Dear colleague,

In the model below, the first three phase harmonics of an abrupt-junction depletion phase shifter can be approximated from four voltages and four square roots. For your silicon junction at 4 V reverse bias, driven with 1 V amplitude, I use a symmetric model junction with an assumed built-in voltage of 0.9 V and an assumed doping of 10¹⁸ cm$^{-3}$ on each side.

\textbf{From voltage to phase.} Reverse bias $V$ counts as positive. Let the doping $N_d$ be uniform and fully ionised on both sides, and let the depletion approximation hold. If each side is depleted to a depth $w$, Poisson's equation gives a triangular field with peak $qN_dw/\varepsilon$ and base $2w$. Its area is the total junction voltage:
\begin{equation}
\frac{qN_d}{\varepsilon}w^2=V_{bi}+V,\qquad
W=2w=2\sqrt{\frac{\varepsilon(V_{bi}+V)}{qN_d}} .
\label{width}
\end{equation}
Here $\varepsilon=\varepsilon_r\varepsilon_0$, with $\varepsilon_r=11.7$ for silicon at 300 K (compiled value, Ioffe Institute).

Suppose that, on each side, the refractive index has one value in depleted material and another in neutral material. Let the optical weight be constant over the range swept by the depletion edges, and let the phase respond to first order in the index change. Equal movements of an edge then give equal phase changes, so
\begin{equation}
\phi=\phi_c+gW,
\label{phase}
\end{equation}
with constants $\phi_c$ and $g\neq0$. I also take the voltage to be the same along the device and the carriers to follow it without delay.

Now set $V=V_0+v\cos\theta$, where $\theta=\omega t$, and define
\begin{equation}
m=\frac{v}{V_{bi}+V_0},\qquad 0<m<1 .
\label{mdef}
\end{equation}
With $W_b$ the width at $V=V_0$, equation \eqref{width} becomes
\begin{equation}
W=W_b\,r(\theta),\qquad r(\theta)=\sqrt{1+m\cos\theta} .
\label{r}
\end{equation}
The distortion ratios $\mathrm{HD}_2$ and $\mathrm{HD}_3$ are the magnitudes of the second and third phase harmonics divided by that of the first. They are amplitude ratios, not power ratios. The constants $\phi_c$, $g$ and $W_b$ drop out of them.

\textbf{The four-mode model.} Sample the cycle at equally spaced times, starting at the voltage crest. With one or two samples, $\cos2\theta$ cannot be told from a constant. With three, $\cos3\theta$ equals a constant; with four it equals $\cos\theta$; with five it equals $\cos2\theta$. Six samples, $\theta_j=j\pi/3$, are thus the smallest such set that separates the mean and the first three harmonics. By symmetry they contain four different voltages, which give
\begin{equation}
\begin{aligned}
s_0&=\sqrt{1+m}, & s_1&=\sqrt{1+m/2},\\
s_2&=\sqrt{1-m/2}, & s_3&=\sqrt{1-m}.
\end{aligned}
\label{s}
\end{equation}
Require $a_0+a_1\cos\theta+a_2\cos2\theta+a_3\cos3\theta$ to equal $r$ at these points. The four linear equations have the solution
\begin{equation}
\begin{aligned}
a_0&=\tfrac16(s_0+2s_1+2s_2+s_3),\\
a_1&=\tfrac13(s_0+s_1-s_2-s_3),\\
a_2&=\tfrac13(s_0-s_1-s_2+s_3),\\
a_3&=\tfrac16(s_0-2s_1+2s_2-s_3).
\end{aligned}
\label{a}
\end{equation}
This solves the sampled model in closed form for every $m$ in the stated range. Expanding the square roots gives
\begin{equation}
\begin{aligned}
a_1&=\frac m2\left(1+\frac{3m^2}{32}+\cdots\right),\\
a_2&=-\frac{m^2}{16}\left(1+\frac{25m^2}{64}+\cdots\right),\\
a_3&=\frac{m^3}{64}\left(1+\frac{35m^2}{64}+\cdots\right).
\end{aligned}
\label{smalla}
\end{equation}
The ratios are therefore
\begin{equation}
\begin{aligned}
\left|\frac{a_2}{a_1}\right|&=\frac m8\left(1+\frac{19m^2}{64}+\cdots\right),\\
\left|\frac{a_3}{a_1}\right|&=\frac{m^2}{32}\left(1+\frac{29m^2}{64}+\cdots\right).
\end{aligned}
\label{modelratio}
\end{equation}
The four-mode model thus has the leading coefficients $1/8$ and $1/32$ exactly.

\textbf{The continuous sinusoid.} Write the full Fourier series as $r=A_0+\sum_{n\ge1}A_n\cos n\theta$. The binomial series gives
\begin{equation}
r=1+\frac m2\cos\theta-\frac{m^2}{8}\cos^2\theta
+\frac{m^3}{16}\cos^3\theta+\cdots .
\label{binomial}
\end{equation}
Since $\cos^2\theta$ contains $\frac12\cos2\theta$ and $\cos^3\theta$ contains $\frac14\cos3\theta$, the leading amplitudes are $A_1=m/2$, $A_2=-m^2/16$ and $A_3=m^3/64$. Hence
\begin{equation}
\boxed{\mathrm{HD}_2=\frac m8+O(m^3),\qquad
\mathrm{HD}_3=\frac{m^2}{32}+O(m^4).}
\label{law}
\end{equation}

The agreement with the small model has a direct cause. At the six sampling points, $\cos4\theta$ coincides with $\cos2\theta$, $\cos5\theta$ and $\cos7\theta$ with $\cos\theta$, and $\cos9\theta$ with $\cos3\theta$. Therefore
\begin{equation}
\begin{aligned}
a_1&=A_1+A_5+A_7+\cdots,\\
a_2&=A_2+A_4+A_8+\cdots,\\
a_3&=A_3+A_9+\cdots .
\end{aligned}
\label{alias}
\end{equation}
A power $\cos^k\theta$ contains no harmonic above $k$, so $A_n$ starts no earlier than $m^n$. The additions in \eqref{alias} cannot change the leading terms.

They do change the next term of the second-harmonic ratio. Carrying \eqref{binomial} to fifth order gives
\begin{equation}
\begin{aligned}
\mathrm{HD}_2&=\frac m8\left(1+\frac{7m^2}{32}+\cdots\right),\\
\mathrm{HD}_3&=\frac{m^2}{32}\left(1+\frac{29m^2}{64}+\cdots\right).
\end{aligned}
\label{next}
\end{equation}
In $\mathrm{HD}_2$ the coefficient is $7/32$ instead of $19/64$, because the samples fold the fourth harmonic into the second. In $\mathrm{HD}_3$ the first correction is the same.

\textbf{Your operating point.} The model has $m=0.2041$. Its four voltages and depletion widths are:

\begin{center}
\begin{tabular}{cccc}
$j$ & $\theta_j$ & $V$ (V) & $W$ (nm)\\ \hline
0 & $0$ & 5 & 123.5\\
1 & $\pi/3$ & 4.50 & 118.2\\
2 & $2\pi/3$ & 3.50 & 106.7\\
3 & $\pi$ & 3 & 100.4
\end{tabular}
\end{center}

At the bias point $W_b=112.6$ nm. Equation \eqref{a} then gives width amplitudes of 11.5 nm, 0.298 nm and 0.0153 nm for the first, second and third harmonics. Multiplication by $|g|$ turns them into phase amplitudes and leaves their ratios unchanged:

\begin{center}
\begin{tabular}{lcc}
 & $\mathrm{HD}_2$ (\%) & $\mathrm{HD}_3$ (\%)\\ \hline
Four-mode model & 2.583 & 0.1327\\
Continuous sinusoid & 2.575 & 0.1327\\
Leading law & 2.551 & 0.1302
\end{tabular}
\end{center}

The continuous values come from the Fourier integrals of \eqref{r}. They exceed the leading law by 0.93\% for the second harmonic and 1.9\% for the third, relative to the law.

How far can the drive be raised before the leading law falls visibly short? The figure plots both distortion ratios against the drive amplitude $v$, with the bias held at 4 V and the built-in voltage at 0.9 V. At your amplitude of 1 V the law nearly coincides with the continuous result for each harmonic, but at larger drives it falls increasingly below it.

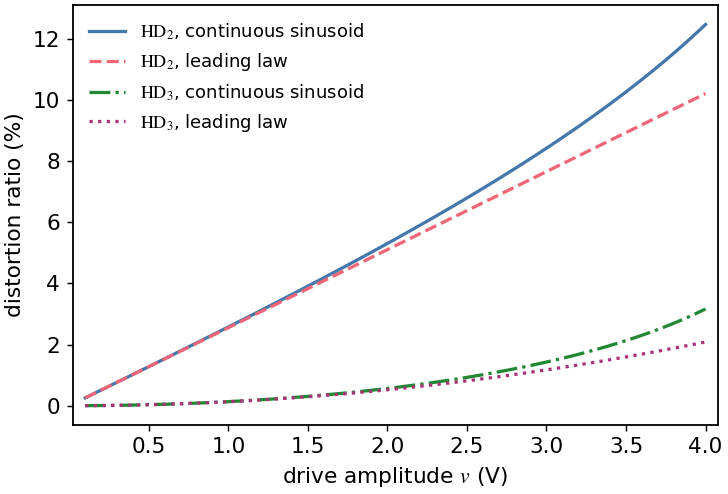

For a chosen second-harmonic ratio $h$, the leading law sets the drive amplitude to $v=8h(V_{bi}+V_0)$. At the same bias, $h=1$\% gives $v=0.392$ V in this model. Halving the drive at fixed bias halves the leading $\mathrm{HD}_2$ and quarters the leading $\mathrm{HD}_3$.